# Chain integrals in F12 theory: orbital transfer, fitting and quadrature

Atomic units are used throughout. The $o$ occupied orbitals $\psi_i,\psi_j,\dots$ are real, orthonormal and bounded, and they decay at least exponentially. The correlation factor $f_{12}=f(r_{12})$ is bounded and absolutely integrable over space, and $g_{12}=1/r_{12}$. In a symbol such as $(im|f|jl)$, the functions to the left of the kernel are multiplied together at $\mathbf r_1$, those to the right at $\mathbf r_2$, and both positions are integrated over.

In Problems 2 to 5 the system is an atom. Each orbital is then a radial function times a real spherical harmonic $Y_{\lambda\mu}$ about the nucleus, with $\lambda\le L_{\rm occ}$.

## Problem 1. From three electrons to one

Reduce the chain integral

$$I^m_{ijkl}=\langle ijm|f_{12}g_{23}|mlk\rangle=\iiint \psi_i(1)\psi_j(2)\psi_m(3)\,f_{12}\,g_{23}\,\psi_m(1)\psi_l(2)\psi_k(3)\,d\mathbf r_1d\mathbf r_2d\mathbf r_3$$

to an integral over one position. Relate its sum over $m$ to the projector $O_1=\sum_m|m\rangle\langle m|$ acting on electron 1.

**Solution.** No kernel joins electrons 1 and 3. At fixed $\mathbf r_2=\mathbf r$ their integrations are therefore independent and give two potentials,

$$f_{im}(\mathbf r)=\int f(|\mathbf r-\mathbf r'|)\,\psi_i(\mathbf r')\psi_m(\mathbf r')\,d\mathbf r',\qquad g_{mk}(\mathbf r)=\int\frac{\psi_m(\mathbf r')\psi_k(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r'.$$

What remains is

$$I^m_{ijkl}=\int\psi_j\,\psi_l\,f_{im}\,g_{mk}\,d\mathbf r.\tag{1}$$

The operator $O_1$ turns $g_{12}\psi_k(1)\psi_l(2)$ into $\sum_m\psi_m(1)g_{mk}(2)\psi_l(2)$. Multiplying by $\psi_i(1)\psi_j(2)f_{12}$ and integrating gives

$$X_{ijkl}\equiv\langle ij|f_{12}O_1g_{12}|kl\rangle=\sum_mI^m_{ijkl}=\int\psi_j\psi_l\,T_{ik}\,d\mathbf r,\qquad T_{ik}=\sum_mf_{im}\,g_{mk}.\tag{2}$$

The potential $f_{im}$ is the convolution of an integrable function with a square-integrable one, so it is square integrable by Young's inequality. The potential $g_{mk}$ is bounded, because its source is bounded and integrable.

## Problem 2. Angular content of the factors

Define the *rank* of a function as the highest $\lambda$ in its expansion in spherical harmonics about the nucleus. Bound the ranks of the potentials and of their products with orbitals.

**Solution.** On the unit sphere, the harmonics with $\lambda\le n$ span the same space as the polynomials of degree at most $n$ in $x,y,z$. The rank of a product is thus at most the sum of the ranks, and $\psi_i\psi_m$ has rank at most $2L_{\rm occ}$.

A kernel that depends on distance alone has a Legendre expansion in the angle $\vartheta$ between $\mathbf r$ and $\mathbf r'$,

$$f(|\mathbf r-\mathbf r'|)=\sum_\lambda f_\lambda(r,r')P_\lambda(\cos\vartheta).$$

By the addition theorem, a source $\rho(r)Y_{\lambda\mu}$ produces the potential

$$\frac{4\pi}{2\lambda+1}\,Y_{\lambda\mu}(\hat{\mathbf r})\int_0^\infty f_\lambda(r,r')\,\rho(r')\,r'^2\,dr'.$$

The harmonic is unchanged. The same holds for the Coulomb kernel, whose Legendre coefficients are $r_<^\lambda/r_>^{\lambda+1}$, with $r_<$ and $r_>$ the smaller and larger of $r,r'$. Hence:

| Function | Rank at most |
|---|---|
| $f_{im}$ or $g_{mk}$ | $2L_{\rm occ}$ |
| $\psi_jf_{im}$ or $\psi_lg_{mk}$ | $3L_{\rm occ}$ |
| $\psi_j\psi_lg_{mk}$ | $4L_{\rm occ}$ |
| $\psi_j\psi_lf_{im}g_{mk}$ | $6L_{\rm occ}$ |

## Problem 3. Orbital transfer and fitting

Let $\chi_a$ be real orthonormal auxiliary functions, radially complete for every harmonic with $\lambda\le\Lambda$, and let $\Pi=\sum_a|\chi_a\rangle\langle\chi_a|$.

(a) Which $\Lambda$ suffices if this resolution of the identity (RI) is inserted for electron 2 between $f_{12}$ and $g_{23}$?

(b) Lower the requirement by moving an orbital across the projector.

(c) Extend the result to a fit in a finite, nonorthogonal set.

**Solution.** Since $1-\Pi$ is an orthogonal projector, any square-integrable $U$ and $V$ obey

$$\langle U|V\rangle-\langle U|\Pi|V\rangle=\big\langle(1-\Pi)U\,\big|\,(1-\Pi)V\big\rangle.\tag{3}$$

The error vanishes as soon as *one* of the two functions has rank at most $\Lambda$. The smaller rank sets the requirement.

(a) The direct insertion splits the integrand of Eq. (1) into $U=\psi_jf_{im}$ and $V=\psi_lg_{mk}$. Both have rank at most $3L_{\rm occ}$, so

$$I^m_{ijkl}=\sum_a(im|f|ja)\,(al|g|mk),\qquad\Lambda\ge3L_{\rm occ}.\tag{4}$$

(b) All four factors in Eq. (1) are multiplicative, so $\psi_j$ may be transferred to the other side. With $U=f_{im}$ and $V=\psi_j\psi_lg_{mk}$, the bounds on the ranks are $2L_{\rm occ}$ and $4L_{\rm occ}$, and

$$I^m_{ijkl}=\sum_a(im|f|a)\,(ajl|g|mk),\qquad\Lambda\ge2L_{\rm occ}.\tag{5}$$

The components of $V$ above $2L_{\rm occ}$ are orthogonal to $f_{im}$ and need no representation. The price is a two-electron integral with three functions on one electron. We isolate $f_{im}$ because Eq. (3) requires square integrability, which $g_{mm}$ lacks on account of its monopole tail $1/r$.

(c) Let each $\chi_a$ be a radial function times one harmonic, and let the set be linearly independent with overlap matrix $S$. Minimising $\|f_{im}-\sum_ac_a\chi_a\|^2$ gives $\sum_{a'}S_{aa'}c_{a'}=(im|f|a)$. Substituting the fitted potential into Eq. (1) yields

$$I^m_{ijkl}\approx\sum_{a,a'}(im|f|a)\,(S^{-1})_{aa'}\,(a'jl|g|mk).$$

The matrix $S$ is block diagonal in $\lambda$ and $\mu$, and $(im|f|a)$ vanishes for $\lambda>2L_{\rm occ}$. Functions beyond that limit therefore receive zero coefficients, whatever their radial parts. The fit is the orthogonal projection onto the span of the set, so Eq. (3) gives its error. By the Cauchy–Schwarz inequality, the magnitude of this error is at most the product of the residual norms of $U$ and $V$.

## Problem 4. Quadrature

Replace Eq. (1) by a sum over $N_{\rm grid}$ points $\mathbf r_\nu$ with weights $w_\nu$,

$$I^m_{ijkl}\approx\sum_\nu w_\nu\,\psi_j(\mathbf r_\nu)\,\psi_l(\mathbf r_\nu)\,f_{im}(\mathbf r_\nu)\,g_{mk}(\mathbf r_\nu).\tag{6}$$

The grid is a product of a radial and an angular rule. An angular rule has *degree* $d$ if it integrates every harmonic with $\lambda\le d$ without error.

(a) Find a degree that removes the angular error, and construct such a rule.

(b) Count the operations needed for all $X_{ijkl}$.

(c) Show that the sum over $m$ lowers the required degree if the occupied shells are complete.

**Solution.** (a) On each sphere the integrand has rank at most $6L_{\rm occ}$. Equation (6) is therefore angularly exact for

$$d\ge6L_{\rm occ},\tag{7}$$

and the remaining error is that of the radial rule.

Take the $n$ Gauss–Legendre nodes $c_t$ in $c=\cos\theta$, with weights $\omega_t$, and the $2n$ equally spaced azimuths $\varphi=\pi/2n,\,3\pi/2n,\dots$. Give each direction the weight $\pi\omega_t/n$. The azimuthal sum annihilates $e^{i\mu\varphi}$ for $0<|\mu|<2n$. For $\mu=0$, the polar rule integrates $P_\lambda(c)$ without error up to $\lambda=2n-1$. This rule has $2n^2$ directions and degree $2n-1$, so Eq. (7) is met for $n\ge3L_{\rm occ}+1$.

(b) Evaluating Eq. (6) separately for all five indices takes of order $N_{\rm grid}o^5$ operations. The index $m$ occurs in the potentials alone, so it can be summed first at each point:

$$X_{ijkl}\approx\sum_\nu\big[w_\nu\psi_j(\mathbf r_\nu)\psi_l(\mathbf r_\nu)\big]\,T_{ik}(\mathbf r_\nu).\tag{8}$$

Building $T$ takes $N_{\rm grid}o^3$ multiply–add operations, and the contraction takes $N_{\rm grid}o^4$. These counts treat the orbitals and potentials on the grid as given, and they make no use of spherical symmetry.

(c) For complete shells, the addition theorem makes $\sum_m\psi_m(\mathbf r_1)\psi_m(\mathbf r_3)$ invariant under a joint rotation of both positions. The two kernels are invariant as well, so the bilinear map from $(\psi_i,\psi_k)$ to $T_{ik}$ commutes with rotations. The Clebsch–Gordan series then restricts the rank of $T_{ik}$ to $\lambda_i+\lambda_k\le2L_{\rm occ}$. Degree $4L_{\rm occ}$ thus suffices for the summed integral (8), while Eq. (7) covers the individual terms.

## Problem 5. A p orbital that attains the bounds

Let all six orbitals in the chain be

$$\psi_p=\sqrt{2b}\,(b/\pi)^{3/4}\,z\,e^{-br^2/2}\equiv\mathcal R(r)\,c,$$

and take $f=e^{-\gamma r_{12}^2}$. Show that none of the bounds in Eqs. (4), (5) and (7) can be lowered for $L_{\rm occ}=1$. Evaluate the partial waves for the assumed model parameters $b$ = 1.6 bohr⁻² and $\gamma$ = 1.0 bohr⁻².

**Solution.** Put $\epsilon=b/(b+\gamma)$, $\kappa=\gamma\epsilon$ and $\eta=2\gamma^2/(b+\gamma)$. Completing the square,

$$br'^2+\gamma|\mathbf r'-\mathbf r|^2=(b+\gamma)\,|\mathbf r'-(1-\epsilon)\mathbf r|^2+\kappa r^2,$$

reduces the potential to Gaussian moments and gives

$$f_{pp}=\epsilon^{5/2}(1+\eta z^2)\,e^{-\kappa r^2}.$$

For the Coulomb potential use $1/r_{12}=(2/\sqrt\pi)\int_0^\infty e^{-\tau^2r_{12}^2}d\tau$. Replace $\gamma$ by $\tau^2$ in $f_{pp}$ and substitute $u^2=\tau^2/(b+\tau^2)$, so that $d\tau=\sqrt b\,(1-u^2)^{-3/2}du$. With the Boys functions $F_n(s)=\int_0^1u^{2n}e^{-su^2}du$, taken at $s=br^2$,

$$g_{pp}=2\sqrt{b/\pi}\,\big(F_0-F_1+2bz^2F_2\big).$$

Thus $f_{pp}=A+Bc^2$ and $g_{pp}=C+Dc^2$, where

$$A=\epsilon^{5/2}e^{-\kappa r^2},\quad B=\eta r^2A,\quad C=2\sqrt{b/\pi}\,(F_0-F_1),\quad D=4b\sqrt{b/\pi}\,r^2F_2.$$

All four functions are positive for $r>0$. Write $\langle\!\langle\Phi\rangle\!\rangle=4\pi\int_0^\infty r^2\mathcal R^2\Phi\,dr$. The spherical average of $c^{2n}$ is $1/(2n+1)$, so the chain integral is

$$I_p=\big\langle\!\big\langle\tfrac13AC+\tfrac15(AD+BC)+\tfrac17BD\big\rangle\!\big\rangle.\tag{9}$$

*Direct RI.* From $c^3=\frac35P_1+\frac25P_3$ we have $\psi_pf_{pp}=\mathcal R\,[(A+\frac35B)P_1+\frac25BP_3]$, and likewise for $\psi_pg_{pp}$. The average of $P_\lambda^2$ is $1/(2\lambda+1)$, which gives the contributions

$$I^{\rm dir}_1=\tfrac13\big\langle\!\big\langle(A+\tfrac35B)(C+\tfrac35D)\big\rangle\!\big\rangle,\qquad I^{\rm dir}_3=\tfrac4{175}\langle\!\langle BD\rangle\!\rangle.$$

*Transferred RI.* Now $f_{pp}=(A+\frac13B)+\frac23BP_2$. The averages of $c^2P_2$ and $c^4P_2$ are $2/15$ and $4/35$, so

$$I^{\rm tr}_0=\big\langle\!\big\langle(A+\tfrac13B)(\tfrac13C+\tfrac15D)\big\rangle\!\big\rangle,\qquad I^{\rm tr}_2=\big\langle\!\big\langle B(\tfrac4{45}C+\tfrac8{105}D)\big\rangle\!\big\rangle.$$

Each pair adds up to Eq. (9). The radial integrals give, in hartree:

| $\lambda$ | Direct, Eq. (4) | Transferred, Eq. (5) |
|---|---|---|
| 0 | 0 | 0.14766 |
| 1 | 0.17265 | 0 |
| 2 | 0 | 0.02703 |
| 3 | 0.00204 | 0 |
| Sum | 0.17469 | 0.17469 |

Because $I^{\rm dir}_3$ and $I^{\rm tr}_2$ are positive, the direct form needs $\Lambda=3$ and the transferred form needs $\Lambda=2$. An auxiliary set that ends at d functions saturates Eq. (5) but misses 1.2% of the integral in Eq. (4).

The direct and transferred partial waves are compared in the figure through their radial integrands, including the factor $4\pi r^2\mathcal R^2$, for $b$ = 1.6 bohr⁻² and $\gamma$ = 1.0 bohr⁻². At every radius the two pairs have the same sum, but the direct form divides it between $\lambda=1$ and $3$ and the transferred form between $\lambda=0$ and $2$. The direct $\lambda=3$ wave, which a set ending at d functions omits, is the smallest of the four but is positive throughout.

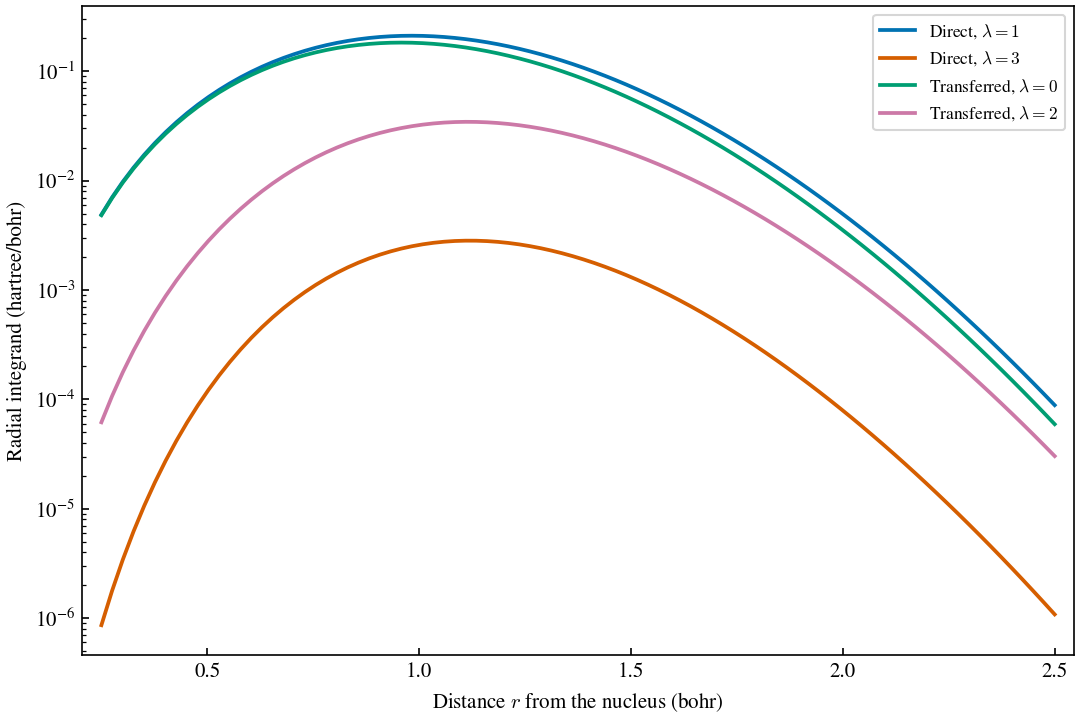

*Quadrature.* The rule with $n=3$ has degree 5. Its nodes are $0$ and $\pm\sqrt{3/5}$, the outer two with weight $5/9$. It averages $c^2$ and $c^4$ correctly but assigns to $c^6$ the average $3/25$ instead of $1/7$. The deficit is $\frac4{175}\langle\!\langle BD\rangle\!\rangle=I^{\rm dir}_3$. Degree 5 is therefore insufficient, while $n=4$, of degree 7, satisfies Eq. (7).

## Problem 6. A reference value for a model of H₂O

Place O at the origin and the protons at $\mathbf R_1$ and $\mathbf R_2$ in the $xy$ plane, with the $x$ axis bisecting the bond angle. Assume a bond length $R_{\rm OH}$ = 1.8 bohr and an angle of 105°. The model has three occupied orbitals. One is the out-of-plane lone pair $\psi_p$ of Problem 5. The other two are bond orbitals built from Gaussians at the bond midpoints,

$$\psi_\pm=\frac{s_1\pm s_2}{\sqrt{2(1\pm\sigma)}},\qquad s_\alpha=(b/\pi)^{3/4}e^{-b|\mathbf r-\mathbf R_\alpha/2|^2/2},\qquad\sigma=\langle s_1|s_2\rangle.$$

The three orbitals are orthonormal, since they differ in their parities under $z\to-z$ and $y\to-y$. Keeping $b$ and $\gamma$ as before, reduce $X\equiv X_{pppp}$ to one-dimensional integrals.

**Solution.** Put $\mathbf Q_\alpha=\mathbf R_\alpha/4$, $Q=R_{\rm OH}/4$ and $K=e^{-bQ^2}$. The Gaussian product rule gives $\sigma=e^{-b|\mathbf Q_1-\mathbf Q_2|^2}$ and

$$\psi_ps_\alpha=\sqrt{2b}\,(b/\pi)^{3/2}K\,z\,e^{-b|\mathbf r-\mathbf Q_\alpha|^2}.$$

The two steps used in Problem 5 yield the potentials of this source:

$$f_{p\alpha}=\sqrt{2b}\,K\epsilon^{3/2}(1-\epsilon)\,z\,e^{-\kappa|\mathbf r-\mathbf Q_\alpha|^2},\qquad g_{\alpha p}=2\sqrt{2b}\sqrt{b/\pi}\,K\,z\,F_1\big(b|\mathbf r-\mathbf Q_\alpha|^2\big).$$

The sum over $m$ in Eq. (2) becomes

$$T_{pp}=f_{pp}g_{pp}+\sum_\pm\frac{(f_{p1}\pm f_{p2})(g_{1p}\pm g_{2p})}{2(1\pm\sigma)}.\tag{10}$$

Define $J_{\alpha\beta}=\int\psi_p^2f_{p\alpha}g_{\beta p}\,d\mathbf r$ and insert the integral for $F_1$. At fixed $u$, the integrand is $z^4$ times three Gaussians centred in the plane $z=0$. They combine into one Gaussian of exponent $\zeta=b+\kappa+bu^2$, whose $z^4$ moment is $\frac34\pi^{3/2}\zeta^{-7/2}$. Hence

$$J_{\alpha\beta}=\frac{6b^4K^2\epsilon^{3/2}(1-\epsilon)}{\sqrt\pi}\int_0^1\frac{u^2}{\zeta^{7/2}}\exp\!\left[-\frac{b(\kappa+bu^2)Q^2+b\kappa u^2|\mathbf Q_\alpha-\mathbf Q_\beta|^2}{\zeta}\right]du.$$

Since $J_{11}=J_{22}$ and $J_{12}=J_{21}$,

$$X=I_p+\frac{J_{11}+J_{12}}{1+\sigma}+\frac{J_{11}-J_{12}}{1-\sigma}.\tag{11}$$

With $\sigma$ = 0.442, the three terms are 0.17469, 0.01702 and 0.00159 hartree. The reference value of the model is $X$ = 0.19330 hartree.

## Problem 7. H₂O on a Becke grid

Evaluate $X$ from Eq. (8) on a Becke grid. On each nucleus use the radial points $r_q=q\Delta$ with weights $\Delta r_q^2$, where $\Delta$ = 0.25 bohr and $q$ runs from 1 to 12. Combine them with the angular rules $n=3$, $4$ and $7$, with the polar axis along $z$ and the azimuth measured from $x$. Which of the atomic results carry over?

**Solution.** For nuclei $\alpha,\beta\in\{{\rm O},1,2\}$, Becke's partition without atomic size adjustment is defined by

$$\xi_{\alpha\beta}=\frac{|\mathbf r-\mathbf R_\alpha|-|\mathbf r-\mathbf R_\beta|}{|\mathbf R_\alpha-\mathbf R_\beta|},\qquad h(\xi)=\tfrac12(3\xi-\xi^3),$$

$$Z_\alpha=\prod_{\beta\ne\alpha}\tfrac12\big[1-h(h(h(\xi_{\alpha\beta})))\big],\qquad W_\alpha=\frac{Z_\alpha}{\sum_\beta Z_\beta}.$$

The cell weights $W_\alpha$ add up to one, so $X=\sum_\alpha\int W_\alpha\psi_p^2T_{pp}\,d\mathbf r$. Each term is integrated on the grid centred at its own nucleus. A point of that grid has the weight

$$w_\nu=W_\alpha(\mathbf r_\nu)\,\Delta r_q^2\,\frac{\pi\omega_t}{n}.$$

Inserting these weights and Eq. (10) into Eq. (8) gives the following values in hartree. The error is the grid value minus Eq. (11), relative to Eq. (11).

| Degree | $N_{\rm grid}$ | O cell | Both H cells | Total | Error (%) |
|---|---|---|---|---|---|
| 5 | 648 | 0.17199 | 0.01516 | 0.18715 | −3.2 |
| 7 | 1152 | 0.17648 | 0.01302 | 0.18950 | −2.0 |
| 13 | 3528 | 0.17578 | 0.01714 | 0.19292 | −0.20 |

For comparison, integrate the one-centre term $I_p$ on the oxygen grid of degree 7 with no partition. Equation (7) then applies, and the relative error, which is radial in origin, has magnitude 3.1 × 10⁻⁸. The relative error of the molecular calculation at the same degree is more than a hundred times larger.

The premise of finite rank fails in the molecule. Seen from oxygen, $s_\alpha$ contains the factor $e^{\Gamma c'}$, where $\Gamma=brR_{\rm OH}/2$ and $c'$ is the cosine of the angle to the bond. Rodrigues' formula and $\lambda$ integrations by parts give

$$\int_{-1}^1e^{\Gamma c'}P_\lambda(c')\,dc'=\frac{\Gamma^\lambda}{2^\lambda\lambda!}\int_{-1}^1(1-c'^2)^\lambda e^{\Gamma c'}dc'>0$$

for every $\lambda$ and every $r>0$. The cell weights add a further dependence on direction. The thresholds $2L_{\rm occ}$, $3L_{\rm occ}$ and $6L_{\rm occ}$ thus give no guarantee for H₂O, and the angular degree becomes a convergence parameter. In this model, degree 13 reproduces the reference to better than one percent.

The reduction (1) and the factorisation (8) used no spherical symmetry, so they carry over unchanged. For $o$ = 5 orbitals on a grid of 1152 points, evaluating the sums in Eq. (8) for all $i,j,k,l$ takes $N_{\rm grid}(o^3+o^4)$ = 8.64 × 10⁵ multiply–add operations, against $N_{\rm grid}o^5$ = 3.60 × 10⁶ when the sum over $m$ is left to the end.